# Critical current for ion-desorption pressure runaway

A beam ionizes the gas in a tube, the ions strike the wall and release more gas, and that gas is ionized in turn. Pumps at the two ends remove molecules. We derive in two ways the condition under which a steady pressure exists:

$$\eta I<\frac{\pi^2 eC}{4\sigma L^2}. \tag{1}$$

The first route solves a differential equation for the gas density. The second follows single molecules and counts their descendants. At each **Predict**, write down an answer before reading on.

## The model and its symbols

**Tube.** The tube is straight, has a uniform cross-sectional area $A$, and runs from $x=-L$ to $x=L$, so the pumps are a distance $2L$ apart. It holds one gas species at temperature $T$. The number density $n$ is taken as uniform over each cross section, and the pressure is $p=nk_BT$.

**Transport.** The tube is long compared with its width. Molecules collide with the wall, which re-emits them without delay, and do not collide with each other. The net number crossing a section per unit time in the direction of increasing $x$ is taken to be

$$\Phi=-C\,\frac{\partial n}{\partial x}. \tag{2}$$

A source-free piece of length $\ell$ with a density difference $\Delta n$ across it then carries a steady flow $(C/\ell)\,\Delta n$. Thus $C$ is conductance times length, with the unit m⁴/s.

**Pumps.** The pumps are ideal: a molecule that reaches either end is removed, and $n(\pm L)=0$.

**Outgassing.** Independently of the beam, the wall supplies $q>0$ molecules per unit length and time.

**Ionization.** The beam consists of singly charged positive particles and carries a current $I>0$. With $e$ the elementary charge, $I/e$ particles pass each section per unit time. With $\sigma$ the ionization cross section, each makes on average $\sigma n\,dx$ ions in a length $dx$. There are therefore $\sigma nI/e$ ionizations per unit length and time.

**Desorption.** Each ion reaches the wall at once, at the $x$ where it was made. It returns to the gas as a neutral molecule and releases on average $\eta>0$ further molecules of the same species. The yield $\eta$ is thus the net gain of the gas per ionization.

The quantities $C$, $\sigma$, $\eta$, $I$ and $q$ are constant in space and time. A *steady state* means a time-independent density that is finite and nowhere negative.

## Route 1: solve the local balance

### Step 1. Count what enters and leaves a slice

A slice of length $dx$ holds $An\,dx$ molecules. Per unit time it gains $-(\partial\Phi/\partial x)\,dx$ by flow, $q\,dx$ by outgassing and $(\eta\sigma I/e)\,n\,dx$ by ion impact. With (2),

$$A\frac{\partial n}{\partial t}=C\frac{\partial^2n}{\partial x^2}+\frac{\eta\sigma I}{e}\,n+q. \tag{3}$$

Set the time derivative to zero and divide by $C$:

$$n''+k^2n=-\frac qC,\qquad k^2=\frac{\eta\sigma I}{eC},\quad k>0. \tag{4}$$

> **Predict.** If the outgassing $q$ is halved while $\eta$ stays the same, does the largest allowed current change?

It does not. If $n$ solves (4) for the source $q$, then $n/2$ solves it for $q/2$, with the same boundary values and the same sign. The source sets the level of the pressure but cannot decide whether a steady state exists.

### Step 2. Apply the boundary conditions

The constant $-q/(Ck^2)$ is a particular solution of (4). The general solution is

$$n(x)=-\frac{q}{Ck^2}+a\cos kx+b\sin kx, \tag{5}$$

with constants $a$ and $b$. Adding and subtracting the conditions $n(L)=0$ and $n(-L)=0$ gives

$$a\cos kL=\frac{q}{Ck^2},\qquad b\sin kL=0. \tag{6}$$

For $0<kL<\pi/2$ neither $\cos kL$ nor $\sin kL$ vanishes. Hence $b=0$, and the unique solution is

$$n(x)=\frac{q}{Ck^2}\left(\frac{\cos kx}{\cos kL}-1\right). \tag{7}$$

In this range $\cos kx>\cos kL>0$ at every interior point, so (7) is positive there and is a steady state.

> **Predict.** What shape does (7) take as the current goes to zero? What happens at the centre as $kL$ rises towards $\pi/2$?

For small $k$ the bracket is $k^2(L^2-x^2)/2$ to leading order. The profile becomes a parabola with the central value

$$n_*=\frac{qL^2}{2C}.$$

At finite current, the central density exceeds $n_*$ by the factor

$$\Gamma=\frac{n(0)}{n_*}=\frac{2}{(kL)^2}\left(\frac1{\cos kL}-1\right), \tag{8}$$

which grows without bound as $kL\to\pi/2$. At $kL=\pi/2$ the first condition in (6) reads $0=q/(Ck^2)$, so there is no solution.

### Step 3. Examine the currents beyond the divergence

> **Predict.** For $3\pi/2<kL<2\pi$, formula (8) is finite and positive again. Is there a second range of currents with a steady pressure?

There is none, because the density must be non-negative along the whole tube. For any $kL>\pi/2$, the two points $\pm x_0$ with $x_0=\pi/(2k)$ lie inside the tube. At these points the cosine in (5) vanishes and the sine takes opposite values. Whatever $a$ and $b$ are,

$$n(x_0)+n(-x_0)=-\frac{2q}{Ck^2}<0.$$

At least one of the two densities is negative, so no solution of (4) is a steady state.

A steady state therefore exists if and only if $kL<\pi/2$. Squaring and inserting $k^2$ from (4),

$$\frac{\eta\sigma I}{eC}\,L^2<\frac{\pi^2}{4},$$

which is (1).

## Route 2: count generations of molecules

This route uses neither the balance equation (3) nor its solution. Call the molecules supplied by outgassing generation 0. Call those released by the ionization of a member of generation $m$ generation $m+1$. We find the density of each generation and ask whether the sum is finite.

### Step 1. Describe one molecule as a random walker

Place sites $0,1,\dots,N$ along the tube at a spacing $s=2L/N$. After each time interval $\tau$ a molecule hops one site to the left or right, with probability $1/2$ each, independently of its earlier hops. Sites $0$ and $N$ are the pumps and absorb it.

A site with density $n$ holds $Asn$ molecules, and half of them hop to the right in each interval. The net flow from site $i$ to site $i+1$ is $As/(2\tau)$ times the density at $i$ minus the density at $i+1$. Let $s$ and $\tau$ go to zero with $D=s^2/(2\tau)$ fixed. The flow becomes $-AD\,\partial n/\partial x$, so the walk has the conductance defined by (2) when

$$C=AD. \tag{9}$$

### Step 2. Find where the molecule spends its time

> **Predict.** A molecule starts at site $j$, between $0$ and $i$. With what probability does it reach $i$ before it is pumped at $0$?

A fair walk stopped at the ends of a finite interval keeps its mean position. If $P$ is the probability of ending at $i$, then $Pi+(1-P)\cdot0=j$, so $P=j/i$.

Now put the molecule at an interior site $i$ and ask for the probability that it never returns. It steps left with probability $1/2$, and from $i-1$ it reaches $0$ before $i$ with probability $1-(i-1)/i=1/i$. The same argument on the right gives $1/(N-i)$. The probability of no return is

$$\frac1{2i}+\frac1{2(N-i)}=\frac{N}{2i(N-i)}.$$

Every visit is a fresh trial with this chance of being the last. The mean number of visits, counting the first, is therefore its reciprocal. Multiplying by the probability $j/i$ of arriving at all gives the mean number of visits to $i$ from a start at $j\le i$:

$$V_{ij}=\frac{2j(N-i)}{N}.$$

For $j>i$, mirror symmetry gives the same expression with $i$ and $j$ exchanged.

Each visit lasts $\tau$ and belongs to a length $s$. A molecule released at $y$ thus spends a mean time $G(x,y)\,dx$ in the interval $dx$ at $x$, where $G=\tau V/s$. Write $x_<$ and $x_>$ for the smaller and the larger of $x$ and $y$. Substituting $j=(L+x_<)/s$, $N-i=(L-x_>)/s$ and $N=2L/s$ gives

$$G(x,y)=\frac{(L+x_<)(L-x_>)}{2LD}. \tag{10}$$

This function is symmetric in $x$ and $y$, positive inside the tube and zero at the pumps. Its integral is the mean lifetime of a molecule released at $y$:

$$\int_{-L}^{L}G(x,y)\,dx=\frac{L^2-y^2}{2D}. \tag{11}$$

### Step 3. Pass from one generation to the next

For a steady source, the mean number of molecules in an interval is the release rate times the mean time each spends there. Outgassing releases $q\,dy$ molecules per unit time in $dy$. By (9), (11) and the symmetry of $G$,

$$n_0(x)=\frac qA\int_{-L}^{L}G(x,y)\,dy=n_*\left(1-\frac{x^2}{L^2}\right),\qquad n_*=\frac{qL^2}{2C}. \tag{12}$$

The $An$ molecules in a unit length undergo $\sigma nI/e$ ionizations per unit time, so each is ionized at the rate

$$\nu=\frac{\sigma I}{eA}.$$

An ionized molecule comes back neutral at the same place and continues its walk, leaving on average $\eta$ daughters there. Generation $m$ therefore releases $\eta\nu An_m(y)\,dy$ daughters per unit time in $dy$, and

$$n_{m+1}(x)=\eta\nu\int_{-L}^{L}G(x,y)\,n_m(y)\,dy\equiv(Kn_m)(x). \tag{13}$$

The operation $K$ is linear. Since $G\ge0$, it also preserves order: if $f\le g$ everywhere, then $Kf\le Kg$ everywhere.

> **Predict.** A molecule released at the centre lives $L^2/(2D)$ on average and leaves $\eta\nu L^2/(2D)$ daughters. Does runaway begin when this number reaches 1?

It does not begin there. The daughters are released all along the parent's path, and by (11) those released away from the centre live less long and leave fewer daughters of their own. To obtain a single multiplication factor we need a profile whose shape is the same in successive generations.

### Step 4. Find the shape that reproduces itself

Such a profile must vanish at the pumps, because $G$ does. Try

$$\varphi(x)=\cos\kappa x,\qquad\kappa=\frac{\pi}{2L},$$

which is positive inside the tube. Split the integral at $y=x$:

$$\int_{-L}^{L}G\varphi\,dy=\frac{(L-x)J_1+(L+x)J_2}{2LD}.$$

Integration by parts, with $\cos\kappa L=0$, gives

$$J_1=\int_{-L}^{x}(L+y)\cos\kappa y\,dy=\frac{(L+x)\sin\kappa x}{\kappa}+\frac{\cos\kappa x}{\kappa^2},$$

$$J_2=\int_{x}^{L}(L-y)\cos\kappa y\,dy=-\frac{(L-x)\sin\kappa x}{\kappa}+\frac{\cos\kappa x}{\kappa^2}.$$

> **Predict.** Which terms survive in $(L-x)J_1+(L+x)J_2$?

The sine terms cancel, and the cosine terms add to $2L\cos\kappa x/\kappa^2$. Hence $K\varphi=M\varphi$, with the multiplication factor

$$M=\frac{\eta\nu}{D\kappa^2}=\frac{4\eta\sigma IL^2}{\pi^2eC}. \tag{14}$$

The area $A$ has cancelled by (9). The lifetime that enters $M$ is $1/(D\kappa^2)=4L^2/(\pi^2D)$, shorter than the lifetime $L^2/(2D)$ of a molecule released at the centre.

### Step 5. Sum the generations

Generation 0 is a parabola, which we now enclose between two multiples of $\varphi$. With $u=x/L$, Euler's product for the cosine is

$$\cos\frac{\pi u}{2}=(1-u^2)\prod_{j=2}^{\infty}\left(1-\frac{u^2}{(2j-1)^2}\right).$$

For $|u|\le1$, each factor with $j\ge2$ is positive and falls as $|u|$ rises. The ratio $(1-u^2)/\cos(\pi u/2)$ therefore rises from 1 at the centre to its limit at the ends, which is $4/\pi$ by l'Hôpital's rule. Thus $n_*\varphi\le n_0\le(4/\pi)\,n_*\varphi$. Applying $K$ a total of $m$ times preserves the order:

$$n_*M^m\varphi\le n_m\le\frac4\pi\,n_*M^m\varphi. \tag{15}$$

> **Predict.** At $M=1$ every generation has a bounded density. Is there a steady state?

There is none, because infinitely many generations each contribute at least $n_*\varphi$. To make this a proof, note that a steady gas consists of outgassed molecules and daughters of the gas itself, so $n=n_0+Kn$. Substituting this relation into itself repeatedly gives

$$n=n_0+n_1+\dots+n_m+K^{m+1}n.$$

If $n\ge0$, the last term is non-negative. For $M\ge1$, the lower bound in (15) then requires $n\ge(m+1)\,n_*\varphi$ for every $m$, which no finite density satisfies.

For $M<1$, the upper bound in (15) makes the series $\sum_m n_m$ converge uniformly. Its sum is non-negative, satisfies $n=n_0+Kn$, and obeys

$$\frac{n_*\varphi(x)}{1-M}\le n(x)\le\frac4\pi\,\frac{n_*\varphi(x)}{1-M}. \tag{16}$$

A steady state therefore exists if and only if $M<1$. By (14), this is again (1).

## Joining the two results

Define the critical current

$$I_c=\frac{\pi^2eC}{4\eta\sigma L^2}. \tag{17}$$

The parameters of the two routes are related by $M=I/I_c=(2kL/\pi)^2$ and $\eta\nu/D=k^2$.

Step 5 of Route 2 summed the generations to give the bounds (16), which at the centre read $1/(1-M)\le\Gamma\le4/[\pi(1-M)]$. The figure shows them on a logarithmic scale together with the amplification (8) from Route 1, all as functions of $M$ alone. The exact result runs just above the lower bound, and all three curves diverge as the current approaches $I_c$.

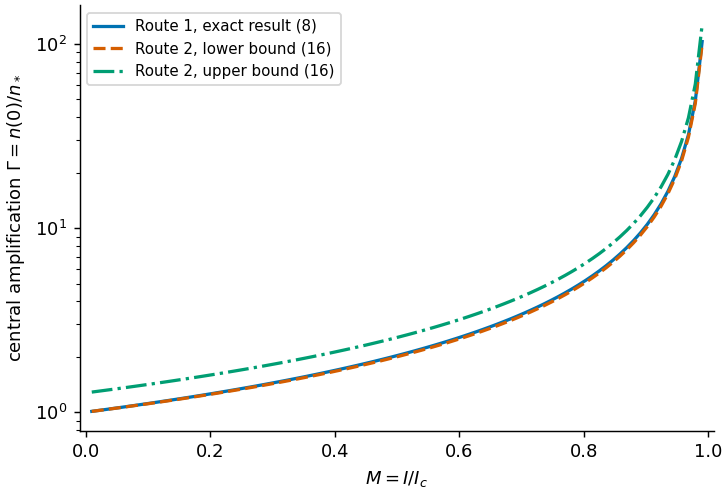

> **Predict.** Expanding (8) gives $\Gamma=1+\tfrac5{12}(kL)^2+\dots$ Which molecules make up the second term?

Generation $m$ is proportional to $I^m$, so the term linear in the current should be generation 1. From (10), $G(0,y)=(L-|y|)/(2D)$, and (12) and (13) give

$$n_1(0)=k^2n_*\int_0^L(L-y)\left(1-\frac{y^2}{L^2}\right)dy=\frac5{12}(kL)^2\,n_*,$$

in agreement with Route 1.

To see what happens in time when there is no steady state, define the weighted gas content $W=\int_{-L}^{L}n\varphi\,dx$. Multiply (3) by $\varphi$ and integrate over the tube. Both $n$ and $\varphi$ vanish at the ends, so two integrations by parts turn $\int\varphi\,n''\,dx$ into $-\kappa^2W$. With $\int\varphi\,dx=2/\kappa$,

$$\frac{dW}{dt}=\gamma W+\frac{2q}{\kappa A},\qquad\gamma=D\kappa^2(M-1). \tag{18}$$

Starting from any $W\ge0$, the content settles to a finite value for $I<I_c$, grows linearly for $I=I_c$, and grows exponentially at the rate $\gamma$ for $I>I_c$. Since $W$ cannot exceed $2/\kappa$ times the peak density, the peak pressure grows without bound in the last two cases. This is the pressure runaway.

## A model tube with carbon dioxide

Take a model of an unbaked aluminium beam tube of circular section, with radius $r$ = 40 mm and half-length $L$ = 10 m. It contains carbon dioxide of molecular mass $m_g$ = 44 amu at $T$ = 300 K.

The wall is represented by an assumed net yield $\eta$ = 4 and an assumed outgassing flux $q_s$ = 10¹² molecules per m² per second, so that $q=2\pi rq_s$. The assumed ionization cross section is $\sigma$ = 10⁻²² m². The results below belong to this model and are not measured properties of aluminium or carbon dioxide.

For free molecular flow in a long circular tube with diffuse re-emission from the wall, Knudsen's formula gives

$$C=\frac{2\pi}{3}r^3\bar v,\qquad\bar v=\sqrt{\frac{8k_BT}{\pi m_g}}.$$

The mean speed is $\bar v$ = 380 m/s, and $C$ = 0.0509 m⁴/s. The right side of (1) is 2.01 A, so $I_c$ = 0.503 A. Without beam, the central pressure is $n_*k_BT$ = 1.02 × 10⁻⁶ Pa.

The table compares the central amplification (8) from Route 1 with the bounds (16) from Route 2. In each row $\Gamma$ lies between them.

| $M=I/I_c$ | $I$ (A) | Lower bound | $\Gamma$ | Upper bound | $p(0)$ (Pa) |
|---|---|---|---|---|---|
| 0.5 | 0.252 | 2.000 | 2.030 | 2.546 | 2.07 × 10⁻⁶ |
| 0.9 | 0.453 | 10.00 | 10.28 | 12.73 | 1.05 × 10⁻⁵ |
| 0.99 | 0.498 | 100.0 | 103.2 | 127.3 | 1.05 × 10⁻⁴ |

> **Predict.** The model tube is to carry 1 A. Is the pressure steady? Would a third ideal pump at the centre change the answer?

At this current $M$ = 1.99, so the pressure runs away. With $D=C/(\pi r^2)$ = 10.1 m²/s, equation (18) gives a growth time $1/\gamma$ = 4.05 s.

A central pump divides the tube into two sections, each with half the original $L$. By (17) the critical current is multiplied by 4, to 2.01 A, and a steady state exists at the required current.

## What each route assumes

**Both routes** use one gas species, a density uniform over the cross section, and ideal pumps at $\pm L$ as the sole sink. They take desorption to occur where the ion was made, and take $C$, $\sigma$, $\eta$ and $I$ as constants. A constant $\eta$ means that the wall's supply of gas is not depleted and that the yield does not depend on the ion flux. These premises make the problem linear in the density.

**Route 1** assumes a twice-differentiable density and the local flow law (2), and needs no description of individual paths. It uses a uniform $q$ to obtain the constant particular solution in (5). The requirement $n\ge0$ is imposed separately, and it is this requirement that rejects the formal solutions beyond $kL=\pi/2$. The route yields the full profile (7).

**Route 2** assumes a fair walk without memory, the same for every generation and undisturbed by ionization, in the limit of small steps. It assumes that daughters move independently of their parents, so that the same $G$ applies to every daughter. Here non-negativity follows from the construction, since every generation is built from non-negative residence times and a positive yield. The route yields the factor $M$ and the bounds (16) without solving a differential equation.

> **Predict.** Consider two changes of premise. In the first, the wall keeps each ion and releases $Y>1$ molecules for it. In the second, the outgassing varies along the tube between two positive constants. Which route handles each change directly?

Route 1 handles the first. The balance (3) contains just the net gain per ionization, which is now $Y-1$, so (1) holds with $\eta=Y-1$.

Route 2 handles the second. Because $G\ge0$, generation 0 lies between the two parabolas (12) belonging to the smallest and the largest outgassing rate. It therefore still lies between two positive multiples of $\varphi$. The sum of the generations again converges if and only if $M<1$, and the critical current remains (17).